# Out-of-plane precession with a perpendicular polariser

**Result.** A free layer with an easy plane and full symmetry about its normal, driven by a constant damping-like torque field $a_J$ along that normal, settles into circular precession with angular frequency

$$\omega=\frac{\gamma |a_J|}{\alpha},\qquad 0<|a_J|<\alpha B_d .$$

The demagnetising field $B_d$ sets the cone angle and the end of the range, but not the frequency.

## Premises and conventions

1. The free layer is a single macrospin with unit vector $\mathbf m$ and constant magnetisation $M_s$. The film normal is $\hat{\mathbf z}$, and $\theta$ and $\varphi$ are the polar and azimuthal angles of $\mathbf m$.
2. Fields are flux densities in tesla. The gyromagnetic ratio $\gamma=g\mu_B/\hbar$ is positive, in rad s⁻¹ T⁻¹.
3. The energy density is $E=\tfrac12 M_sB_d m_z^2$ with $B_d>0$, so the film plane is easy. There is no in-plane anisotropy and no applied field. The effective field is
$$\mathbf B=-\frac1{M_s}\frac{\partial E}{\partial\mathbf m}=-B_d\,m_z\,\hat{\mathbf z}.$$
4. The polariser points along $+\hat{\mathbf z}$, and $a_J$ does not depend on $\theta$. Temperature is zero, so there is no random field.
5. The damping constant satisfies $\alpha>0$, and the motion obeys the Landau–Lifshitz–Gilbert equation in Gilbert form:
$$\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B+\alpha\,\mathbf m\times\dot{\mathbf m}-\gamma a_J\,\mathbf m\times(\mathbf m\times\hat{\mathbf z}).$$

Since $-\mathbf m\times(\mathbf m\times\hat{\mathbf z})=\hat{\mathbf z}-m_z\mathbf m$, a positive $a_J$ pulls $\mathbf m$ towards $+\hat{\mathbf z}$.

## Step 1: equations for the two angles

Use the right-handed unit vectors $\mathbf m,\hat{\boldsymbol\theta},\hat{\boldsymbol\varphi}$, for which

$$\mathbf m\times\hat{\boldsymbol\theta}=\hat{\boldsymbol\varphi},\qquad \mathbf m\times\hat{\boldsymbol\varphi}=-\hat{\boldsymbol\theta},\qquad \hat{\mathbf z}=\cos\theta\,\mathbf m-\sin\theta\,\hat{\boldsymbol\theta}.$$

These give the two products

$$\mathbf m\times\hat{\mathbf z}=-\sin\theta\,\hat{\boldsymbol\varphi},\qquad \mathbf m\times(\mathbf m\times\hat{\mathbf z})=\sin\theta\,\hat{\boldsymbol\theta}.$$

The velocity is $\dot{\mathbf m}=\dot\theta\,\hat{\boldsymbol\theta}+\sin\theta\,\dot\varphi\,\hat{\boldsymbol\varphi}$. The three terms on the right of the equation of motion are therefore

- precession: $-\gamma B_d\cos\theta\sin\theta\,\hat{\boldsymbol\varphi}$
- damping: $\alpha\dot\theta\,\hat{\boldsymbol\varphi}-\alpha\sin\theta\,\dot\varphi\,\hat{\boldsymbol\theta}$
- spin torque: $-\gamma a_J\sin\theta\,\hat{\boldsymbol\theta}$

Collecting components along $\hat{\boldsymbol\theta}$ and $\hat{\boldsymbol\varphi}$,

$$\dot\theta=-\sin\theta\,(\alpha\dot\varphi+\gamma a_J),$$

$$\sin\theta\,\dot\varphi=-\gamma B_d\sin\theta\cos\theta+\alpha\dot\theta .$$

## Step 2: steady precession

Steady precession means $\dot\theta=0$ with $\sin\theta\neq0$. The polar equation then gives

$$\dot\varphi=-\frac{\gamma a_J}{\alpha},$$

and its magnitude is the stated $\omega$. For $a_J>0$ the rotation is clockwise when viewed from $+z$.

The azimuthal equation gives $\dot\varphi=-\gamma B_d\cos\theta$. Equating the two rates fixes the cone:

$$\cos\theta_0=\frac{a_J}{\alpha B_d}.$$

A cone with $\sin\theta_0\neq0$ requires $|a_J|<\alpha B_d$. If $B_d$ is increased at fixed $a_J$, the magnetisation moves closer to the plane so that the product $B_d\cos\theta_0$ stays the same. This is why $B_d$ drops out of the frequency.

## Step 3: the precession is reached and is stable

Insert the azimuthal equation into the polar one:

$$(1+\alpha^2)\,\dot\theta=\gamma\sin\theta\,(\alpha B_d\cos\theta-a_J).$$

With $u=\cos\theta$ and $\dot u=-\sin\theta\,\dot\theta$, this becomes

$$\dot u=\frac{\gamma(1-u^2)(a_J-\alpha B_d u)}{1+\alpha^2}.$$

Let $u_0=a_J/(\alpha B_d)$. There are two cases.

**Below saturation, $|u_0|<1$.** For every $u$ strictly between $-1$ and $1$, $\dot u$ has the sign of $u_0-u$. Every start away from the two poles therefore moves monotonically towards $u_0$. Differentiating $\dot u$ at $u_0$ shows that a small deviation decays as $e^{-t/\tau}$, with

$$\frac1\tau=\frac{\gamma\alpha B_d(1-u_0^2)}{1+\alpha^2}.$$

**At or above saturation, $|u_0|\ge1$.** For $a_J\ge\alpha B_d$, $\dot u$ is positive throughout $-1<u<1$, so $\mathbf m$ approaches $+\hat{\mathbf z}$. For $a_J\le-\alpha B_d$ it approaches $-\hat{\mathbf z}$. The transverse component vanishes in this limit, and no steady precession remains.

Within the precessing range $\omega=\gamma B_d|\cos\theta_0|<\gamma B_d$. The demagnetising field thus sets the upper bound of the frequency.

## Step 4: the same result from the power balance

Write the equation of motion as $\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf X$, with

$$\mathbf X=\mathbf B-\frac{\alpha}{\gamma}\dot{\mathbf m}+a_J\,\mathbf m\times\hat{\mathbf z}.$$

Because $\mathbf m\times\mathbf X$ is perpendicular to $\mathbf X$, $\dot{\mathbf m}\cdot\mathbf X=0$. With $\dot E=-M_s\mathbf B\cdot\dot{\mathbf m}$ this yields

$$\dot E=M_sa_J\,\dot{\mathbf m}\cdot(\mathbf m\times\hat{\mathbf z})-\frac{\alpha M_s}{\gamma}|\dot{\mathbf m}|^2 .$$

The first term is the power supplied by the spin torque, and the second is the loss to damping. At constant $\theta$ the energy is constant, and

$$0=-M_s\sin^2\theta\;\dot\varphi\left(a_J+\frac{\alpha}{\gamma}\dot\varphi\right).$$

For $\dot\varphi\neq0$ this returns $\dot\varphi=-\gamma a_J/\alpha$. With the damping and spin torque of the premises, the same rate follows for steady precession under any $E$ that depends on $\mathbf m$ through $m_z$ alone, since such an energy is constant at constant $\theta$. For example, a constant field $b$ along $+\hat{\mathbf z}$ changes the azimuthal condition to $\dot\varphi=\gamma(b-B_d\cos\theta)$. The cone shifts to $\cos\theta_0=(b+a_J/\alpha)/B_d$, provided that this lies between $-1$ and $1$, while the frequency stays the same.

## Step 5: from current density to torque field

Let a current density $J$ with spin polarisation $P$ cross the layer of thickness $d$. Assume that the layer absorbs the whole transverse part of the incoming spin, and count $J$ positive when the torque pulls $\mathbf m$ towards $+\hat{\mathbf z}$.

Each electron carries spin $\hbar/2$, so the angular momentum absorbed per area and time is $(\hbar/2)(PJ/e)\sin\theta$. The layer holds angular momentum $M_sd/\gamma$ per area. Dividing gives the rate of turning, which must equal $\gamma a_J\sin\theta$. Hence

$$a_J=\frac{\hbar PJ}{2eM_sd},\qquad \omega=\frac{\gamma\hbar P|J|}{2e\alpha M_sd}.$$

For constant $P$ the frequency is proportional to the current density up to saturation.

## Numerical illustration: a model Co₂MnSi free layer

The model represents a low-damping Co₂MnSi free layer by assumed parameters, so the results belong to the model:

| Quantity | Value | Status |
|---|---|---|
| Thickness $d$ | 3 nm | given |
| Current density $J$ | 10¹⁰ A/m² | given |
| Magnetisation $M_s$ | 10⁶ A/m | assumed |
| Damping $\alpha$ | 0.003 | assumed |
| Spin polarisation $P$ | 0.6 | assumed |
| $g$ factor | 2 | assumed |

The layer is treated as a wide thin film with demagnetising factor 1 along the normal and no perpendicular anisotropy, so $B_d=\mu_0M_s=$ 1.26 T.

1. The torque field is $a_J=$ 0.658 mT.
2. The saturation limit is $\alpha B_d=$ 3.77 mT. The torque field lies below it, so the layer precesses.
3. The cone has $\cos\theta_0=$ 0.175, or $\theta_0=$ 79.9 degrees.
4. The frequency is $f=\gamma a_J/(2\pi\alpha)=$ 6.14 GHz.
5. Small deviations from the cone decay with $\tau=$ 1.56 ns.
6. Saturation is reached at $J=$ 5.73 × 10¹⁰ A/m², where the frequency approaches its bound $\gamma B_d/(2\pi)=$ 35.2 GHz.

Now let an assumed perpendicular anisotropy halve $B_d$ while $M_s$, $\alpha$ and $J$ stay fixed. The cone moves to $\cos\theta_0=$ 0.349, still below saturation, and the frequency remains 6.14 GHz.

The current density $J$ is varied up to just below saturation at full $B_d$, and the precession frequency is plotted for fixed $d=$ 3 nm, $M_s=$ 10⁶ A/m, $\alpha=$ 0.003, $P=$ 0.6 and $g=$ 2. The frequency rises in proportion to $J$ towards the bound set by the full $B_d$. With $B_d$ halved the layer follows the same line, but only as far as the vertical mark at $J=$ 2.86 × 10¹⁰ A/m².

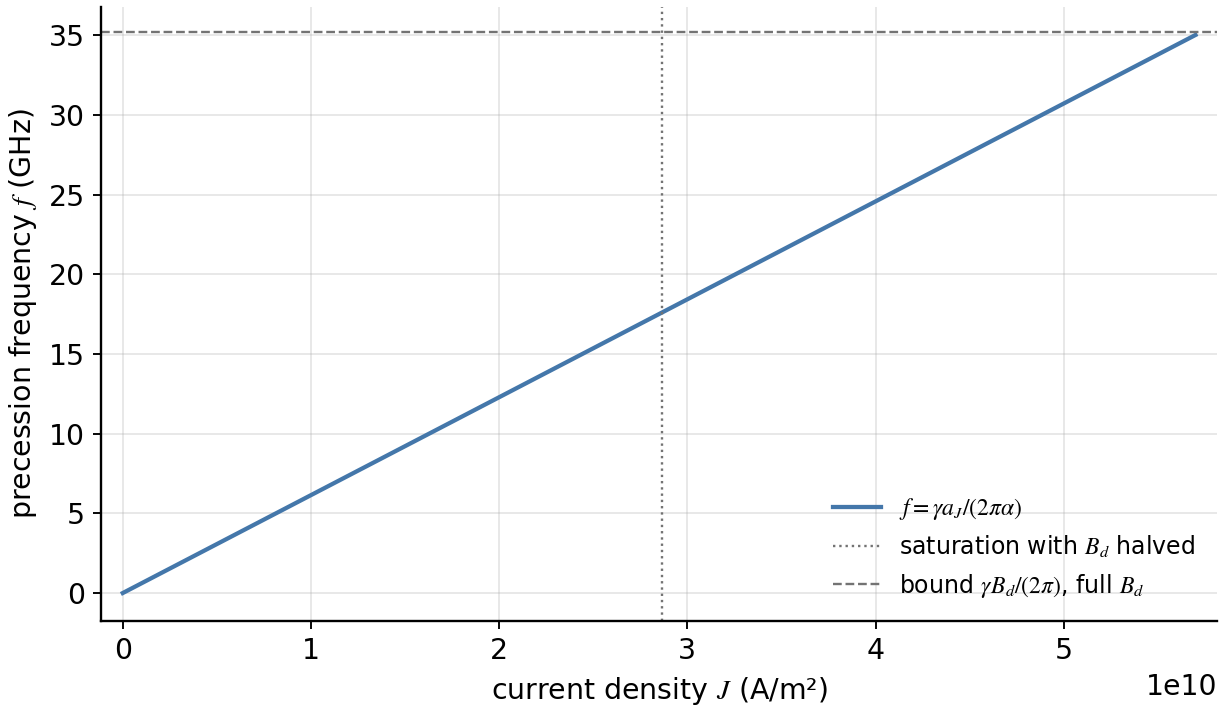

